Dear colleague,

Your Hall bar gives three quantities at each gate bias, and from them we can infer the Hall factor, the trap density, and the drift mobility with its density dependence. I take an $n$-channel 6H-SiC MOSFET at $T=450$~K. The readings below are made up for this exercise and rounded as data are, so the inferred parameters belong to the model and are not properties of 6H-SiC.

\section*{The readings}

Let $q>0$ be the elementary charge, $n$ the sheet density of free electrons and $\mu$ their drift mobility. I assume a drain bias small enough for the channel to be uniform, with sheet conductance $\sigma=qn\mu$. A current $I$ in a weak perpendicular field $B$ produces a Hall voltage $V_H$, from which you form the Hall density $h=|IB/(qV_H)|$. The Hall factor $r_H$ is defined by $h=n/r_H$, so the Hall mobility is $\mu_H=\sigma/(qh)=r_H\mu$. With $Q$ the gate charge per area and $C=dQ/dV_G$ the quasi-static gate capacitance per area, I define the field-effect mobility as
\begin{equation}
f\equiv\mu_{FE}=\frac{1}{C}\frac{d\sigma}{dV_G}=\frac{d\sigma}{dQ}.
\label{eq:def}
\end{equation}
Suppose that three gate biases give these readings.

\begin{center}
\begin{tabular}{cccc}
bias & $\sigma$ (S) & $h$ (cm$^{-2}$) & $f$ (cm$^2$/V\,s) \\
\hline
1 & $2.85 \times 10^{-6}$ & $5.04 \times 10^{11}$ & $17.3$ \\
2 & $1.19 \times 10^{-5}$ & $1.49 \times 10^{12}$ & $38.5$ \\
3 & $4.98 \times 10^{-5}$ & $4.52 \times 10^{12}$ & $67.5$
\end{tabular}
\end{center}

I take the nine errors as independent, with relative standard deviations $e_\sigma=0.5\%$, $e_h=1\%$ and $e_f=2\%$, rounding included. The temperature is taken as free of error.

\section*{The model}

Assume that the depletion charge and the oxide charge stay fixed, and that the interface traps hold a sheet density $n_t$ of immobile electrons in equilibrium with the channel. Added gate charge then divides as $dQ=q\,(dn+dn_t)$, while $d\sigma=q\,(\mu+n\,d\mu/dn)\,dn$. Equation~\eqref{eq:def} becomes
\begin{equation}
\mu_{FE}=\frac{\mu+n\,d\mu/dn}{1+dn_t/dn},\qquad \mu=\frac{\mu_H}{r_H}.
\label{eq:fe}
\end{equation}
Both derivatives are taken along the gate sweep, so $d\mu/dn$ includes any change of scattering caused by the changing field and trapped charge.

I add three assumptions for the range of your readings. First, $r_H$ is constant. Second, the mobility follows a power law, $\mu\propto n^s$, so the numerator of Eq.~\eqref{eq:fe} is $p\mu$ with $p=1+s$. Third, the free electrons are nondegenerate, and the traps have a constant density $D$ per area and energy, in a band that I treat as unbounded on both sides of the Fermi level $E_F$. Trap levels and channel subbands keep fixed separations, and $E_F$ is measured relative to them.

Then $n\propto\exp(E_F/k_BT)$, so $dn/dE_F=n/k_BT$. The Fermi function $F(E)$ falls from 1 to 0 across the trap band, which gives
\begin{equation}
\frac{dn_t}{dE_F}=D\int\left(-\frac{\partial F}{\partial E}\right)dE=D,
\qquad
\frac{dn_t}{dn}=\frac{n_0}{n},\qquad n_0=Dk_BT.
\label{eq:trap}
\end{equation}
Hence
\begin{equation}
\mu_{FE}=\frac{p\,\mu}{1+n_0/n}.
\label{eq:model}
\end{equation}
The four unknowns are $s$, $r_H$, $D$ and the drift mobility $\mu_3$ at bias 3.

\section*{The inversion}

Form the density $w=\sigma/(qf)$ from your readings. Since $\sigma\propto n^p$ and $n=r_Hh$, the model predicts two straight lines,
\begin{equation}
\ln\sigma=p\ln h+\text{const},\qquad p\,w=r_Hh+n_0,
\label{eq:lines}
\end{equation}
the second being Eq.~\eqref{eq:model} rearranged. I fix both lines with biases 1 and 3 and keep bias 2 as a test. With $L=\ln(h_3/h_1)$,
\begin{equation}
p=\frac{\ln(\sigma_3/\sigma_1)}{L},\qquad
r_H=p\,\frac{w_3-w_1}{h_3-h_1},\qquad
n_0=p\,\frac{w_1h_3-w_3h_1}{h_3-h_1},
\label{eq:inv}
\end{equation}
and then $D=n_0/k_BT$ and $\mu_3=\sigma_3/(qr_Hh_3)$. Your readings give $w_1=1.028 \times 10^{12}$~cm$^{-2}$, $w_3=4.605 \times 10^{12}$~cm$^{-2}$ and $L=2.194$. From these, $n_0=7.56 \times 10^{11}$~cm$^{-2}$ and
\begin{equation}
\begin{aligned}
s&=0.304, & D&=1.95 \times 10^{13}\ \mathrm{cm^{-2}\,eV^{-1}},\\
r_H&=1.16, & \mu_3&=59.2\ \mathrm{cm^2/V\,s}.
\end{aligned}
\label{eq:values}
\end{equation}
Dropping $d\mu/dn$ from Eq.~\eqref{eq:fe} would amount to putting $p=1$ in the last two formulas of Eq.~\eqref{eq:inv}, and would make both $r_H$ and $D$ too small by the factor $1.30$.

Because $s>0$, scattering and trapping pull $\mu_{FE}$ in opposite directions. At bias 1, $dn_t/dn=1.29$ and $\mu_{FE}/\mu=0.569$; at bias 3 these are $0.144$ and $1.14$. By Eq.~\eqref{eq:model} the two effects cancel at $n=n_0/s=2.5 \times 10^{12}$~cm$^{-2}$. At bias 3 your Hall mobility, $68.8$~cm$^2$/V\,s, differs from $f_3$ by less than the standard error of $f_3$, although the traps take $13\%$ of the added charge. Agreement of these two mobilities therefore does not show that traps are absent.

The field-effect mobility in the figure starts well below the drift mobility, crosses it at $n=n_0/s$, and nearly reaches the Hall mobility at bias 3. The curves are the model with $s=0.304$, $r_H=1.16$ and $n_0=7.56 \times 10^{11}$~cm$^{-2}$, and the points are your readings, placed at $n=r_Hh$. Biases 1 and 3 fix the curves, so only the middle pair of points tests them.

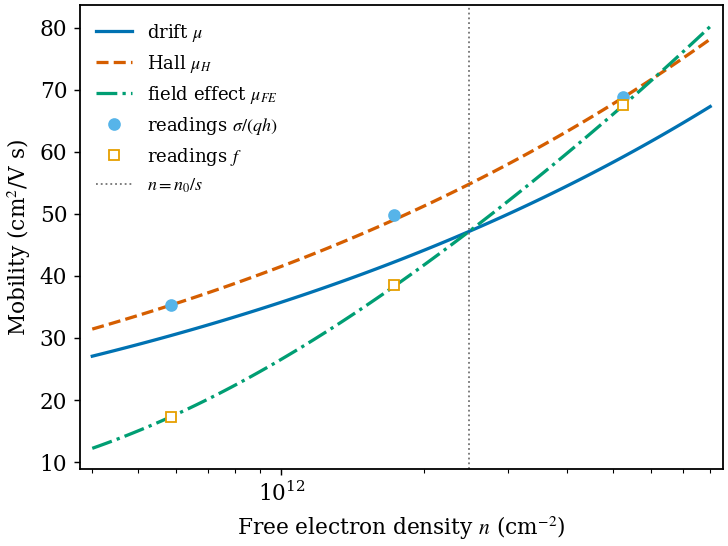

\section*{How the errors carry through}

Write $\hat x=\delta x/x$ for a small relative change, and work to first order. The first formula of Eq.~\eqref{eq:inv} gives
\begin{equation}
\hat p=\frac{\hat\sigma_3-\hat\sigma_1}{pL}-\frac{\hat h_3-\hat h_1}{L}.
\label{eq:dp}
\end{equation}
With $n_i=r_Hh_i$, $\hat w_i=\hat\sigma_i-\hat f_i$ and $\hat n_0=\hat D$, varying the second line of Eq.~\eqref{eq:lines} gives
\begin{equation}
(n_i+n_0)(\hat p+\hat w_i)=n_i(\hat r_H+\hat h_i)+n_0\hat D,\qquad i=1,3.
\end{equation}
Subtracting one of these equations from the other eliminates $\hat D$. Multiplying them by $n_3$ and $n_1$, respectively, before subtracting eliminates $\hat r_H$. The results are
\begin{equation}
\hat r_H=\hat p+\frac{(n_3+n_0)\hat w_3-(n_1+n_0)\hat w_1-n_3\hat h_3+n_1\hat h_1}{n_3-n_1},
\label{eq:dr}
\end{equation}
\begin{equation}
\hat D=\hat p+\frac{n_3(n_1+n_0)\hat w_1-n_1(n_3+n_0)\hat w_3+n_1n_3(\hat h_3-\hat h_1)}{n_0\,(n_3-n_1)},
\label{eq:dD}
\end{equation}
and the drift mobility follows from $\hat\mu_3=\hat\sigma_3-\hat h_3-\hat r_H$.

The same readings enter both $\hat p$ and the fractions, so I collect the full coefficient of each reading before squaring. Each coefficient, multiplied by the relative standard deviation of its reading, is then added in quadrature to give the last column.

\begin{center}
\begin{tabular}{cccccccc}
 & $\hat\sigma_1$ & $\hat\sigma_3$ & $\hat h_1$ & $\hat h_3$ & $\hat f_1$ & $\hat f_3$ & error (\%) \\
\hline
$\hat p$ & $-0.35$ & $0.35$ & $0.46$ & $-0.46$ & $0$ & $0$ & $0.7$ \\
$\hat r_H$ & $-0.64$ & $1.64$ & $0.58$ & $-1.58$ & $0.29$ & $-1.29$ & $3.3$ \\
$\hat D$ & $1.65$ & $-0.65$ & $-0.42$ & $0.42$ & $-2.00$ & $1.00$ & $4.6$ \\
$\hat\mu_3$ & $0.64$ & $-0.64$ & $-0.58$ & $0.58$ & $-0.29$ & $1.29$ & $2.8$
\end{tabular}
\end{center}

Since $\delta s=p\hat p$, the standard errors of the values in Eq.~\eqref{eq:values} are $0.009$ for $s$, $0.04$ for $r_H$, $9 \times 10^{11}$~cm$^{-2}$\,eV$^{-1}$ for $D$ and $1.7$~cm$^2$/V\,s for $\mu_3$. More than half the variance of $r_H$ comes from $f_3$, and more than half that of $D$ comes from $f_1$. You thus gain most on the Hall factor by improving the field-effect reading at high density, and most on the trap density by improving it at low density.

Calibration errors are common to all biases, and Eq.~\eqref{eq:inv} shows their effect directly. A wrong magnetic field multiplies every $h$ by one factor; this divides $r_H$ by that factor and leaves $s$, $D$ and $\mu_3$ unchanged. A wrong length-to-width ratio multiplies $\sigma$ and $f$ alike and changes $\mu_3$ alone. Overestimating $C$ by some factor multiplies $r_H$ and $D$ by it and divides $\mu_3$ by it.

\section*{What the middle bias tests}

For a straight line $Y(X)$ of slope $b$, define the residual $\rho=\sum_ic_iY_i$, with $(c_1,c_2,c_3)=(\lambda-1,\,1,\,-\lambda)$ and $\lambda=(X_2-X_1)/(X_3-X_1)$. It vanishes for points on the line, and small errors change it by $\sum_ic_i(\delta Y_i-b\,\delta X_i)$. For $\ln\sigma$ against $\ln h$, and for $w$ against $h$, each with its own $\lambda$, the variances are therefore
\begin{equation}
\begin{aligned}
\operatorname{var}\rho_\sigma&=(e_\sigma^2+p^2e_h^2)\sum_ic_i^2,\\
\operatorname{var}\rho_w&=\sum_ic_i^2\left[w_i^2(e_\sigma^2+e_f^2)+(n_i/p)^2e_h^2\right].
\end{aligned}
\end{equation}
Your readings give $\rho_\sigma=0.016\pm0.017$ and $\rho_w/w_2=0.012\pm0.027$. Both residuals lie within one standard deviation of zero, so bias 2 is consistent with the model.

The following change of the model escapes this test. Add a second group of traps, far enough above $E_F$ to have Boltzmann occupation. They hold $\kappa n$ electrons per area, with a constant $\kappa\ge0$, so that $dn_t/dn=\kappa+n_0/n$ and
\begin{equation}
p\,w=(1+\kappa)\,r_Hh+n_0.
\end{equation}
Both lines stay straight, and the inferred $s$ and $D$ are unchanged. The readings, however, now determine the combinations $(1+\kappa)r_H$ and $\mu_3/(1+\kappa)$, however many biases you add. If you allow such traps, then, within the errors above, the $r_H$ of Eq.~\eqref{eq:values} is an upper bound on the Hall factor and its $\mu_3$ is a lower bound on the drift mobility.